# Release of a void from a non-adhering interface patch

## 1. Result

A metal under hydrostatic tension $\sigma$ lies on a flat dielectric. It adheres everywhere except on a circular patch of radius $a$. A void on the patch stays pinned to the patch edge up to the release stress

$$
\sigma^*=\begin{cases}\dfrac{2\gamma\sin\theta}{a}, & 0<\theta<90^\circ,\\ \dfrac{2\gamma}{a}, & 90^\circ\le\theta<180^\circ.\end{cases}
$$

Here $\gamma$ is the surface energy of the metal. The angle $\theta$ is the equilibrium contact angle on the adhering interface, measured **through the void**.

## 2. Premises and conventions

1. Tension is positive. The void is empty and exerts no pressure.
2. The dielectric is rigid and flat. The metal fills the half-space above it; section 8 replaces the half-space by a line.
3. Surface and interface energies are isotropic constants: $\gamma$ for the free metal surface, $\gamma_d$ for the free dielectric surface, $\gamma_i$ for the adhering metal–dielectric interface.
4. On the patch there is no adhesion. Metal lying on it counts as two free surfaces, with energy $\gamma+\gamma_p$ per area, where $\gamma_p$ belongs to the patch.
5. Atoms can leave the void surface and join the metal at grain boundaries that carry the normal tension $\sigma$. Each atom keeps its volume. A void of volume $V$ therefore lets the stress do the work $\sigma V$.
6. The stress $\sigma$ is held fixed while the void changes. Changes of elastic strain energy around the void are left out of the energy.
7. The void is a spherical cap, concentric with the patch, with base radius $b$ and height $h$. Section 8 adds elongated shapes.

The contact angle is defined by the energy balance on the adhering interface:

$$
\gamma_i=\gamma_d+\gamma\cos\theta,\qquad |\gamma_i-\gamma_d|<\gamma .
$$

The work of adhesion, which is the energy per area needed to separate metal and dielectric, is then

$$
W=\gamma+\gamma_d-\gamma_i=\gamma(1-\cos\theta).
$$

Strong adhesion means a large void-side angle. An angle $\theta_m$ measured through the metal is $\theta_m=180^\circ-\theta$. Its sine is the same, but the two cases of the result change places.

## 3. Geometry of the cap

Let $\rho$ be the radius of the sphere. The base circle lies at distance $|\rho-h|$ from the centre, so

$$
\rho^2=b^2+(\rho-h)^2\quad\Rightarrow\quad \rho=\frac{b^2+h^2}{2h}.
$$

Measure $z$ from the top of the cap towards the base. A slice has area $\pi z(2\rho-z)$, and a zone of height $dz$ has curved area $2\pi\rho\,dz$. Integration from $0$ to $h$ gives

$$
V=\pi\rho h^2-\frac{\pi h^3}{3}=\frac{\pi h(3b^2+h^2)}{6},\qquad A=2\pi\rho h=\pi(b^2+h^2).
$$

Let $\psi$ be the actual angle at the contact line, measured through the void. Then

$$
h=b\tan\frac{\psi}{2},\qquad \rho=\frac{b}{\sin\psi}.
$$

A flat debond has $\psi=0$ and a hemisphere has $\psi=90^\circ$.

## 4. Energy

Take the flat debond, $b=a$ and $h=0$, as the zero of energy.

**Base larger than the patch, $b\ge a$.** The metal surface grows from $\pi a^2$ to $\pi(b^2+h^2)$. On the ring of area $\pi(b^2-a^2)$, free dielectric replaces adhering interface. Hence

$$
G=\pi\gamma(b^2+h^2-a^2)+\pi(\gamma_d-\gamma_i)(b^2-a^2)-\sigma V .
$$

Collecting the terms in $b^2-a^2$ gives

$$
G=\pi\gamma h^2+\pi W(b^2-a^2)-\frac{\pi\sigma h(3b^2+h^2)}{6}.
$$

**Base smaller than the patch, $b<a$.** Metal lies on the outer ring of the patch without adhering. The free metal surface, counted by premise 4, is $\pi(b^2+h^2)+\pi(a^2-b^2)$. This leaves

$$
G=\pi\gamma h^2-\sigma V,\qquad \frac{\partial G}{\partial b}=-\pi\sigma hb<0 .
$$

Under tension the base therefore expands until it covers the patch. What happens at $b=a$ depends on the adhesion outside.

## 5. The pinned void

Set $b=a$ and vary $h$:

$$
\frac{\partial G}{\partial h}=2\pi\gamma h-\frac{\pi\sigma}{2}(a^2+h^2).
$$

This vanishes when

$$
\sigma=\frac{4\gamma h}{a^2+h^2}=\frac{2\gamma}{\rho}=\frac{2\gamma\sin\psi}{a}. \tag{A}
$$

The last form follows from $h=a\tan(\psi/2)$ and $2\tan(\psi/2)/[1+\tan^2(\psi/2)]=\sin\psi$.

**Stability in height.** Differentiate once more and insert (A):

$$
\frac{\partial^2G}{\partial h^2}=2\pi\gamma-\pi\sigma h
=2\pi\gamma\,\frac{a^2-h^2}{a^2+h^2}=2\pi\gamma\cos\psi .
$$

For $\sigma<2\gamma/a$, relation (A) has two solutions, $\psi_1<90^\circ$ and $180^\circ-\psi_1$. The first is a minimum in $h$, the second a maximum. At $\sigma=2\gamma/a$ they merge in the hemisphere. Above that stress no pinned cap is in equilibrium.

**Stability of the edge.** For an outward step of the contact line,

$$
\left.\frac{\partial G}{\partial b}\right|_{b=a^+}=2\pi aW-\pi\sigma ha .
$$

Relation (A) gives $\sigma h=4\gamma\sin^2(\psi/2)=2\gamma(1-\cos\psi)$. With $W=\gamma(1-\cos\theta)$,

$$
\left.\frac{\partial G}{\partial b}\right|_{b=a^+}=2\pi a\gamma(\cos\psi-\cos\theta). \tag{B}
$$

The outward step costs energy if $\psi<\theta$ and releases energy if $\psi>\theta$. The inward step costs energy by section 4.

**Both conditions together.** Suppose $\psi_1<90^\circ$ and $\psi_1<\theta$.

- At $b=a$, $G$ has a minimum in $h$ with positive curvature.
- For $h$ close to this minimum, the one-sided slopes in $b$ keep their signs by continuity, so any step of the edge raises $G$.

The pinned void is then a local minimum of $G$ among all caps.

## 6. The release stress

As $\sigma$ rises from zero, (A) makes $\psi_1$ rise from zero. The first condition to fail sets the limit.

- **$\theta<90^\circ$:** the edge condition fails first, at $\psi_1=\theta$. Relation (A) gives $\sigma^*=2\gamma\sin\theta/a$.
- **$\theta\ge90^\circ$:** the height condition fails at $\psi_1=90^\circ$. Relation (A) gives $\sigma^*=2\gamma/a$.

In one formula,

$$
\sigma^*=\frac{2\gamma}{a}\sin\bigl[\min(\theta,90^\circ)\bigr].
$$

**In terms of adhesion.** From $\cos\theta=1-W/\gamma$,

$$
\gamma^2\sin^2\theta=\gamma^2-(\gamma-W)^2=W(2\gamma-W).
$$

Hence

$$
\sigma^*=\begin{cases}\dfrac{2}{a}\sqrt{W(2\gamma-W)}, & 0<W<\gamma,\\ \dfrac{2\gamma}{a}, & \gamma\le W<2\gamma.\end{cases}
$$

Stronger adhesion raises the release stress until $W=\gamma$. Beyond that point the limit is set by the curvature of the metal surface, and $W$ drops out.

Taking the first condition to fail as the limit gives the release stress plotted here against $\theta$, in units of $\gamma/a$, so that one curve serves every $\gamma$ and $a$. It rises as long as the edge condition sets the limit, levels off at the right angle, where $W=\gamma$, and stays constant where the height condition takes over.

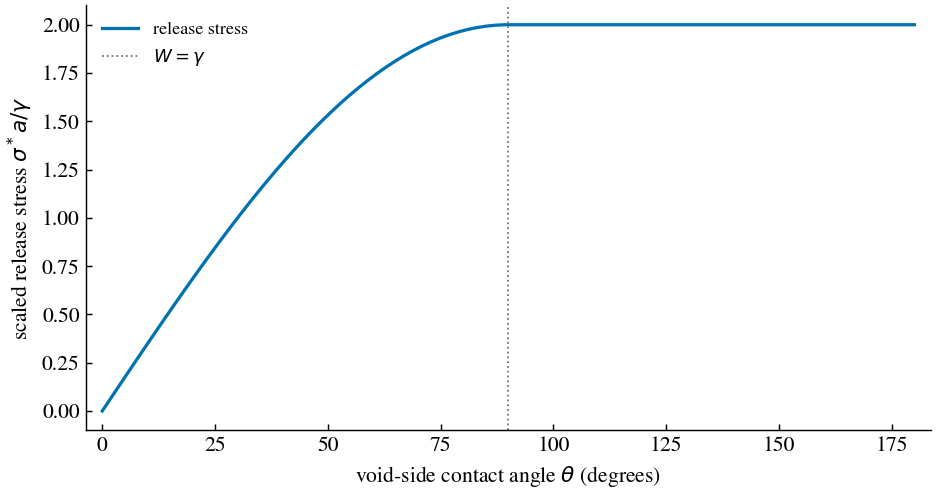

## 7. Above the release stress the void grows without a barrier

Loss of the pinned minimum leaves one question: could the void come to rest at a larger size? A path on which $G$ falls throughout shows that growth meets no barrier. The equilibrium conditions for $b>a$ then show that no cap outside the patch is a minimum of $G$. Take $\sigma>\sigma^*$.

**Stage 1: fixed base $b=a$, angle from $0$ to $\theta$.** The slope in section 5 can be written

$$
\frac{\partial G}{\partial h}=\frac{\pi(a^2+h^2)}{2}\left(\frac{2\gamma\sin\psi}{a}-\sigma\right).
$$

On this stage $2\gamma\sin\psi/a\le\sigma^*<\sigma$, so the slope is negative.

**Stage 2: fixed angle $\psi=\theta$, base growing from $a$.** Put $t=\tan(\theta/2)$, $h=bt$ and $V=vb^3$, with

$$
v=\frac{\pi t(3+t^2)}{6}.
$$

Then

$$
\frac{dG}{db}=2\pi\gamma b\,(t^2+1-\cos\theta)-3\sigma vb^2 .
$$

Use $t^2=(1-\cos\theta)/(1+\cos\theta)$ and $\sin\theta=t(1+\cos\theta)$:

$$
t^2+1-\cos\theta=t^2(2+\cos\theta),\qquad 3v=\frac{\pi t(2+\cos\theta)}{1+\cos\theta}.
$$

The first term is therefore $2\gamma b\cdot3v\sin\theta$, and

$$
\frac{dG}{db}=3vb\,(2\gamma\sin\theta-\sigma b). \tag{C}
$$

Since $\sigma b\ge\sigma a>\sigma^*a\ge2\gamma\sin\theta$, this slope is negative for every $b\ge a$.

**No resting place outside the patch.** A cap with $b>a$ is in equilibrium if both derivatives of $G$ vanish. The steps that led to (A) and (B), with $b$ in place of $a$, then require $\psi=\theta$ and $\sigma b=2\gamma\sin\theta$. Differentiating (C) there gives

$$
\frac{d^2G}{db^2}=3v(2\gamma\sin\theta-2\sigma b)=-6v\gamma\sin\theta<0 .
$$

Such a cap is not a minimum at any stress. A void that has left the patch does not settle at a larger radius.

## 8. A patch as wide as the line

Let the patch lie on the floor of a long line of width $w$ and touch both sidewalls, so that

$$
a=\frac{w}{2}.
$$

Caps with $b>a$ no longer fit, and section 7 has to be replaced. Three premises are added:

- the metal stays bonded to the sidewalls, so debonding spreads along the floor;
- $0<\theta<90^\circ$;
- the line is higher than the cap at release.

A pinned cap with $\psi<90^\circ$ lies above its own base and hence inside the line. Relation (A) is unchanged.

**Elongation.** Cut the cap along the plane through its axis and perpendicular to the line. Move one half a distance $L$ along the line, and bridge the gap with a cylindrical surface of the same radius $\rho=a/\sin\psi$. The new base still covers the patch and exposes an extra floor area $2aL$, all of it adhering before.

The inserted piece has arc length $2\rho\psi$ and cross-section $\rho^2(\psi-\sin\psi\cos\psi)$, with $\psi$ in radians. Its energy per length is

$$
\frac{\partial G}{\partial L}=\frac{2a\gamma\psi}{\sin\psi}-2a\gamma\cos\theta-\frac{\sigma a^2(\psi-\sin\psi\cos\psi)}{\sin^2\psi}. \tag{D}
$$

**Below release.** Insert (A) into (D). The terms in $\psi/\sin\psi$ cancel:

$$
\frac{\partial G}{\partial L}=2a\gamma(\cos\psi-\cos\theta).
$$

This is the sign condition of (B). The pinned cap resists elongation as long as $\psi<\theta$.

**Above release.** Let the cap first rise to $\psi=\theta$; stage 1 of section 7 shows that $G$ falls. Then elongate at $\psi=\theta$. Equation (D) becomes

$$
\frac{\partial G}{\partial L}=\frac{a^2(\theta-\sin\theta\cos\theta)}{\sin^2\theta}\left(\frac{2\gamma\sin\theta}{a}-\sigma\right).
$$

The first factor is positive, because $\theta>\sin\theta\ge\sin\theta\cos\theta$. The slope is negative for $\sigma>2\gamma\sin\theta/a$ and does not depend on $L$. The void lengthens along the line, and the release stress is that of section 6 with $a=w/2$:

$$
\sigma^*=\frac{4\gamma\sin\theta}{w}.
$$

## 9. Numerical illustration

Take a model ruthenium line of width $w=$ 15 nm with a circular floor flaw as wide as the line. The patch radius is half the width, $a=$ 7.50 nm.

Assumed parameters of the model:

- surface energy $\gamma=$ 2.5 J/m²;
- void-side contact angle $\theta=$ 60°;
- line height 30 nm.

The work of adhesion in the model is $W=\gamma(1-\cos\theta)=$ 1.25 J/m². The release stress is

$$
\sigma^*=\frac{2\gamma\sin\theta}{a}.
$$

Its value is **577 MPa**. The cap then has height $a\tan(\theta/2)=$ 4.33 nm, which is less than the line height, as section 8 requires.

At a tension of 400 MPa the void is still pinned. Relation (A) gives its angle:

$$
\psi_1=\arcsin\frac{\sigma a}{2\gamma}.
$$

This is 36.9°, below $\theta$, and the cap height is 2.50 nm. Raising the tension past $\sigma^*$ brings the angle to $\theta$, and the void runs along the floor of the line. These values belong to the model with its assumed parameters.